Dear colleague,

When you add centre runs to a two-level factorial experiment, the corner mean minus the centre mean estimates the sum of the pure quadratic coefficients of a second-order model, and one degree of freedom of your data tests whether that sum vanishes. This result rests on four premises.

## Premises

**1. Coding.** You vary $k$ factors. Factor $i$ has the physical setting $\xi_i$, the centre value $\xi_i^0$ and the half-range $h_i>0$. Its coded value is

$$x_i=\frac{\xi_i-\xi_i^0}{h_i},\tag{1}$$

so that its low, centre and high settings are $-1$, $0$ and $+1$.

**2. Model.** Over the region of the experiment the mean response is a polynomial of second order,

$$\eta(\mathbf x)=\beta_0+\sum_i\beta_i x_i+\sum_{i<j}\beta_{ij}x_ix_j+\sum_i\beta_{ii}x_i^2 .\tag{2}$$

The pure quadratic coefficient $\beta_{ii}$ is defined without a factor $1/2$. I call $B=\sum_i\beta_{ii}$ the total quadratic curvature.

**3. Design.** You make $n_F$ factorial runs at corners, where every $x_i=\pm1$, and $n_C\ge1$ runs at the centre, where every $x_i=0$. The total is $N=n_F+n_C$. With $x_{ui}$ the value of factor $i$ in run $u$, the set $F$ of factorial runs is balanced and pairwise orthogonal:

$$\sum_{u\in F}x_{ui}=0,\qquad \sum_{u\in F}x_{ui}x_{uj}=0\quad(i\ne j).\tag{3}$$

A full $2^k$ factorial with equal replication satisfies (3), because reversing the sign of factor $i$ maps its set of runs onto itself while reversing the sign of each sum. A fraction is admitted whenever it satisfies (3). The four runs in three factors with $x_3=x_1x_2$ do so, since each column sums to zero and the product of two different columns is the remaining one.

**4. Errors.** The reading of run $u$ is $y_u=\eta(\mathbf x_u)+\varepsilon_u$. The errors have zero mean and a common variance $\sigma^2$, and they are uncorrelated. For the significance test, the confidence interval and the power I require further that they be independent and normal, and that at least one setting be replicated.

## What the difference of means estimates

Average (2) over the factorial runs. The linear terms drop out by the first condition in (3), and the interaction terms by the second. At a corner every $x_i^2$ equals 1, so each pure quadratic term contributes its full coefficient. Since the errors have zero mean, the factorial mean $\bar y_F$ has the expectation

$$\mathrm E[\bar y_F]=\beta_0+\sum_i\beta_{ii}.$$

At the centre every term of (2) except the constant vanishes, so the centre mean has $\mathrm E[\bar y_C]=\beta_0$. Subtraction removes $\beta_0$ and gives the first result:

$$d=\bar y_F-\bar y_C,\qquad \boxed{\mathrm E[d]=\sum_i\beta_{ii}=B.}\tag{4}$$

With this order of subtraction, a negative $B$ means that the mean response at the centre lies above its average over the corners.

The two means are formed from different runs and are therefore uncorrelated. Their variances add:

$$\operatorname{Var}d=\frac{\sigma^2}{n_F}+\frac{\sigma^2}{n_C}=\frac{\sigma^2}{w},\qquad w=\frac{n_Fn_C}{n_F+n_C}.\tag{5}$$

## The sum of squares

I define the curvature sum of squares $SS_Q$ as the fall in the residual sum of squares when the pure quadratic terms are added to a least-squares fit that already contains the constant, the linear terms and the interactions.

Collect the readings in a vector $\mathbf y$ of $N$ components. Each term of (2) gives a column of the same length, whose entries are the values of that term in the successive runs. The constant gives the column $\mathbf 1$. Let $\mathcal M_0$ be the space spanned by $\mathbf 1$ and the columns of $x_i$ and $x_ix_j$, and let $P_0$ be the orthogonal projector onto it. Least squares projects $\mathbf y$ onto the space of the model, so the reduced fit leaves the residual sum of squares

$$SS_0=\mathbf y^{\mathsf T}\mathbf y-\mathbf y^{\mathsf T}P_0\,\mathbf y .$$

The column of $x_i^2$ has the entry 1 in each factorial run and 0 in each centre run, whichever factor $i$ you take. All $k$ quadratic columns are thus one and the same vector $\mathbf z$, and together they contribute $B\mathbf z$ to the mean of $\mathbf y$. The design therefore cannot separate the individual $\beta_{ii}$ when $k\ge2$.

Because $\mathbf 1$ is already in $\mathcal M_0$, adding $\mathbf z$ to the model gives the same space as adding

$$\mathbf q=\mathbf z-\frac{n_F}{N}\,\mathbf 1 .$$

This vector has the entry $n_C/N$ in each factorial run and $-n_F/N$ in each centre run. It is orthogonal to $\mathbf 1$, since

$$\mathbf q^{\mathsf T}\mathbf 1=n_F\frac{n_C}{N}-n_C\frac{n_F}{N}=0 .$$

The linear and interaction columns vanish in the centre runs, so their scalar products with $\mathbf q$ are $n_C/N$ times the sums in (3), which are zero. Hence $\mathbf q$ is orthogonal to all of $\mathcal M_0$. Its squared length and its scalar product with the data are

$$\mathbf q^{\mathsf T}\mathbf q=\frac{n_Fn_C^2+n_Cn_F^2}{N^2}=w,\qquad \mathbf q^{\mathsf T}\mathbf y=\frac{n_C}{N}\,n_F\bar y_F-\frac{n_F}{N}\,n_C\bar y_C=w\,d .\tag{6}$$

Adding an orthogonal direction to a space adds the projector onto that direction, so the enlarged model has the projector

$$P_1=P_0+\frac{\mathbf q\,\mathbf q^{\mathsf T}}{w}.$$

By (6) its fitted vector is $P_0\mathbf y+d\,\mathbf q$. The coefficient of $\mathbf z$ in this vector is $d$, which makes $d$ the least-squares estimate of $B$. The residual sum of squares of the enlarged fit is $SS_1=\mathbf y^{\mathsf T}\mathbf y-\mathbf y^{\mathsf T}P_1\mathbf y$, and so $SS_0-SS_1=(\mathbf q^{\mathsf T}\mathbf y)^2/w=w\,d^2$. This is the second result:

$$\boxed{SS_Q=\frac{n_Fn_C\,(\bar y_F-\bar y_C)^2}{n_F+n_C}.}\tag{7}$$

It has one degree of freedom because $P_1-P_0$ projects onto a single direction. From $\mathrm E[d^2]=\operatorname{Var}d+B^2$ and (5), its expectation is

$$\mathrm E[SS_Q]=\sigma^2+wB^2 .\tag{8}$$

Curvature of either sign raises this expectation above $\sigma^2$, so the test needs a separate estimate of $\sigma^2$ for comparison.

## The test

Group your runs by setting. Let there be $m$ distinct settings, the centre included, and let $\bar y_\ell$ be the mean of group $\ell$. The pure-error sum of squares, its degrees of freedom and its mean square are

$$SS_E=\sum_{\ell=1}^{m}\sum_{u\in\ell}(y_u-\bar y_\ell)^2,\qquad \nu=N-m,\qquad s^2=\frac{SS_E}{\nu}.\tag{9}$$

The vectors that are constant within each group form a space $\mathcal U$ of dimension $m$. Projection onto $\mathcal U$ replaces each reading by its group mean, so $SS_E$ is the squared length of the part of $\mathbf y$ orthogonal to $\mathcal U$. Both $\mathbf q$ and the mean of $\mathbf y$ lie in $\mathcal U$, because their entries are fixed by the setting.

Choose an orthonormal basis with $m$ vectors in $\mathcal U$, the first being $\mathbf q/\sqrt w$, and $\nu$ vectors orthogonal to $\mathcal U$. An orthogonal transformation takes independent normal errors of equal variance into independent normal errors of that same variance. The component of $\mathbf y$ along the first vector is $\sqrt w\,d$, with mean $\sqrt w\,B$. The last $\nu$ components have zero mean, and their squares add up to $SS_E$. Therefore

$$\frac{\sqrt w\,d}{\sigma}=Z+\delta,\qquad \frac{SS_E}{\sigma^2}=V,\qquad \delta=\frac{\sqrt w\,B}{\sigma},\tag{10}$$

where $Z$ is standard normal and $V$ is an independent chi-square variable with $\nu$ degrees of freedom. Since $\mathrm E[V]=\nu$, the mean square $s^2$ is unbiased for $\sigma^2$ whatever the curvature.

The unknown $\sigma$ cancels in the ratio $\sqrt w\,(d-B)/s=Z/\sqrt{V/\nu}$. By the definition of Student's distribution this ratio has the density

$$f_\nu(t)=\frac{\Gamma\!\left(\frac{\nu+1}{2}\right)}{\sqrt{\nu\pi}\;\Gamma\!\left(\frac{\nu}{2}\right)}\left(1+\frac{t^2}{\nu}\right)^{-(\nu+1)/2}.$$

Under the hypothesis $B=0$ its square is $SS_Q/s^2$, which then follows the $F$ distribution with 1 and $\nu$ degrees of freedom. The test statistic and its tail probability are

$$F_0=\frac{SS_Q}{s^2},\qquad p=2\int_{\sqrt{F_0}}^{\infty}f_\nu(t)\,dt .\tag{11}$$

For a significance level $\alpha$, define $t_*$ by $2\int_{t_*}^\infty f_\nu\,dt=\alpha$, and reject $B=0$ when $F_0>t_*^2$. Solving $\sqrt w\,|d-B|/s\le t_*$ for $B$ gives the interval of confidence $1-\alpha$:

$$d-\frac{t_*s}{\sqrt w}\le B\le d+\frac{t_*s}{\sqrt w}.\tag{12}$$

## Power and consequences for your run plan

By (10), rejection occurs when $|Z+\delta|>t_*\sqrt{V/\nu}$. Fix $V=v$, add the two normal tails, and average over the chi-square density. With $\Phi$ the standard normal distribution function, the probability of rejection is

$$\Pi(\delta)=\int_0^\infty\frac{v^{\nu/2-1}e^{-v/2}}{2^{\nu/2}\,\Gamma(\nu/2)}\Big[\Phi(\delta-c)+\Phi(-\delta-c)\Big]dv,\qquad c=t_*\sqrt{\frac v\nu}.\tag{13}$$

The bracket is even in $\delta$. Its derivative with respect to $\delta$ is $\varphi(\delta-c)-\varphi(\delta+c)$, where $\varphi$ is the standard normal density, and this is positive for positive $\delta$ and $c$. The power thus rises with $|\delta|$ from $\Pi(0)=\alpha$. Four consequences follow for your plan.

**Opposite curvatures cancel.** With two factors and $\beta_{11}=-\beta_{22}\ne0$, the surface is a saddle with $B=0$, and the test rejects with probability $\alpha$ however strongly that surface is curved. A small $F_0$ therefore does not establish that each $\beta_{ii}$ vanishes.

**The ranges weight the sum.** Differentiating (2) twice with the help of (1) gives

$$B=\frac12\sum_i h_i^2\,\frac{\partial^2\eta}{\partial\xi_i^2}.$$

Halving all half-ranges divides $B$ by four, and at unchanged $\sigma$ it divides $\delta$ by four as well.

**The split of runs sets the precision.** The weight in (5) can be written as

$$w=\frac N4-\frac{(n_F-n_C)^2}{4N}.$$

At fixed $N$ and fixed settings $\nu$ is fixed, so the power against a given nonzero $B$ is greatest for the admissible split closest to $n_F=n_C$. At fixed $n_C$, (5) gives $w<n_C$ however many corner runs you add.

**An offset imitates curvature.** Suppose that you make the centre runs in a separate session that shifts each of them by $\Delta$, contrary to premise 4. Then $\mathrm E[d]=B-\Delta$, while $SS_E$ is unchanged because the shift cancels within the centre group. The test cannot tell such a shift from a change in $B$.

## Illustration: oxide etch selectivity

Let the response be the selectivity of a fluorocarbon plasma etch, defined as the etch rate of SiO₂ divided by that of silicon. Factor 1 is the bias power, with centre 300 W and half-range 100 W. Factor 2 is the fluorocarbon flow, with centre 20 sccm and half-range 5 sccm (standard cubic centimetres per minute). The readings below are made up, and they describe a model process for which I assume premises 2 and 4, normal errors included. Each reading stands for a separate etch run.

| $x_1$ | $x_2$ | Bias power (W) | Flow (sccm) | Selectivity readings | Mean |
|---|---|---|---|---|---|
| $-1$ | $-1$ | 200 | 15 | 8.1, 8.5 | 8.30 |
| $+1$ | $-1$ | 400 | 15 | 6.4, 6.1 | 6.25 |
| $-1$ | $+1$ | 200 | 25 | 11.7, 12.2 | 11.95 |
| $+1$ | $+1$ | 400 | 25 | 8.9, 8.7 | 8.80 |
| $0$ | $0$ | 300 | 20 | 9.6, 9.9, 9.4, 9.8, 9.8 | 9.70 |

Here $n_F=8$, $n_C=5$ and $m=5$, so that $\nu=8$ and $w$ = 3.077. At the level $\alpha$ = 0.05 the critical value is $t_*$ = 2.306. For an assumed error standard deviation $\sigma$ = 0.25 and an assumed curvature $|B|$ = 0.5, the design has $|\delta|$ = 3.51, and (13) gives it a power of 0.866.

The power rises from $\alpha$ soonest for the most nearly even split, the present $n_F=8$ and $n_C=5$, when (13) is plotted against $|B|$ for three ways of dividing the same $N=13$ runs, with $\nu=8$, $\sigma$ = 0.25 and $\alpha$ = 0.05 held fixed. Running each corner once and the centre nine times costs you little. With three runs at each corner and only one at the centre, the curvature must be 1.8 times as large as in the present design for you to detect it with the same probability.

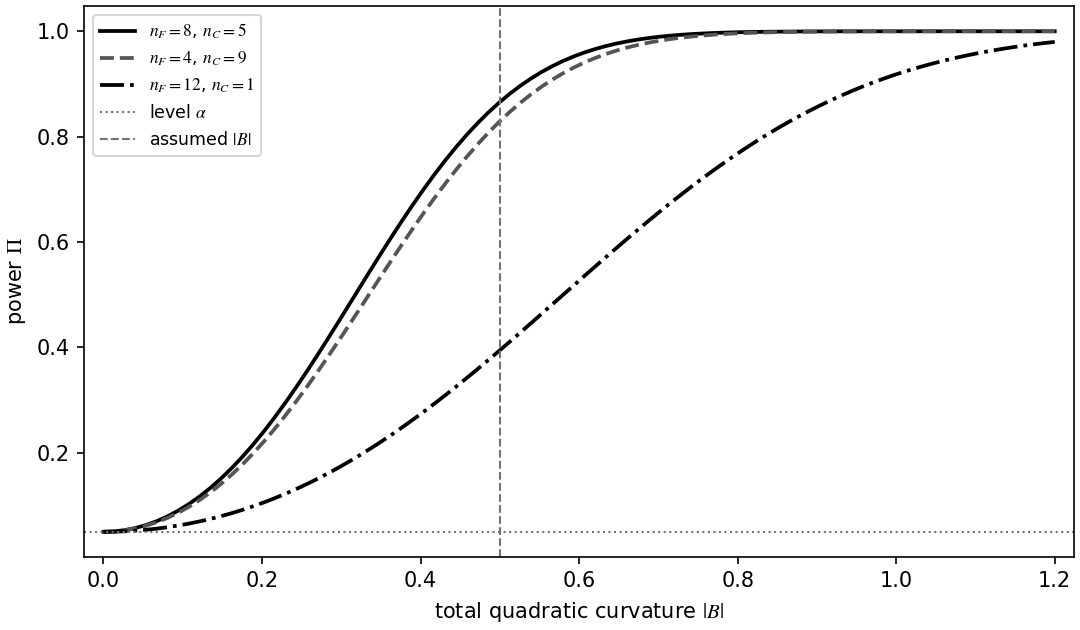

The readings give $\bar y_F$ = 8.825 and $\bar y_C$ = 9.700, whence $d$ = -0.875. Equation (7) gives $SS_Q$ = 2.356. Direct least-squares fits without and with the quadratic column leave $SS_0$ = 2.786 and $SS_1$ = 0.430, whose difference is that same value.

In (9) the corner pairs contribute 0.270 and the centre runs 0.160, for a total of $SS_E$ = 0.430 and $s^2$ = 0.05375. This total equals $SS_1$, because the enlarged model has five independent columns for five settings and so fits every group mean. From (11), $F_0$ = 43.8 and $p$ = 1.7 × 10⁻⁴. The statistic exceeds $t_*^2$ = 5.32, and you reject $B=0$.

The standard error of $d$ is $s/\sqrt w$ = 0.132, and (12) places $\beta_{11}+\beta_{22}$ between -1.18 and -0.57 with 95 percent confidence. The whole interval is negative, and a negative sum needs at least one negative term. At that confidence the selectivity of this model process is concave in bias power, in fluorocarbon flow or in both, and since the two quadratic columns coincide, these runs cannot tell you which.